# Next calculation: a cold sink under the film

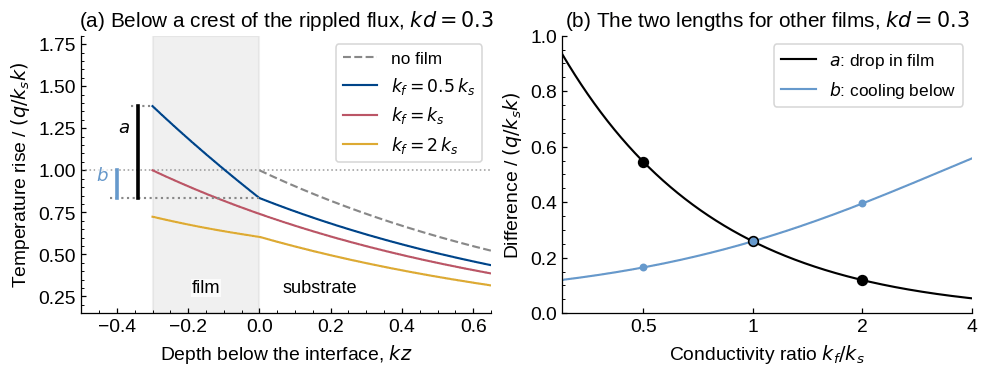

**What needs explaining.** A steady heat flux, rippled along the surface with amplitude $q$ and wave number $k$, enters a deep substrate of conductivity $k_s$. A film of thickness $d$ and conductivity $k_f$ adds a temperature drop $a$, but its sideways conduction cools the substrate's top by $b$. The calculated change at the heated surface is $a-b$.

At $k_f/k_s=2$, panel (b) gives about $0.12-0.40=-0.28$: the film cools the surface. The yellow curve in (a) confirms this at its left end. Now find the ratio where the black and light-blue curves meet. There the film's effect vanishes, though neither $a$ nor $b$ does.

The salmon curve in (a) shows why. It is the dashed curve moved left by the film thickness, with no kink at the interface. The film has merely extended a body that was already endlessly deep.

**What to change.** Hold the substrate's bottom at zero temperature rise, at depth $H=1/k$. Keep the flux and perfect contact, and recompute (b), measuring $b$ from the new bare-surface temperature.

**What to expect.** In the figure's temperature unit, a slab of thickness $L$ has a surface rise of $\tanh(kL)$. A film of substrate material therefore raises it from $\tanh 1=0.76$ to $\tanh 1.3=0.86$. Matching the materials no longer cancels the effect, because the body has become thicker.

The crossing should move to

$$\frac{k_f}{k_s}=\frac{1}{\tanh(kH)}=\frac{1}{\tanh 1}\approx1.31.$$

At this ratio, the shallow substrate responds to the ripple exactly as endlessly deep film material would. Adding film then changes nothing at the surface.

**The deciding check.** Repeat with $kd=0.1$. Both $a$ and $b$ should shrink, but their crossing should stay at 1.31. That would show that the effect vanishes through a matched thermal response, for which equal conductivities suffice only on a deep substrate.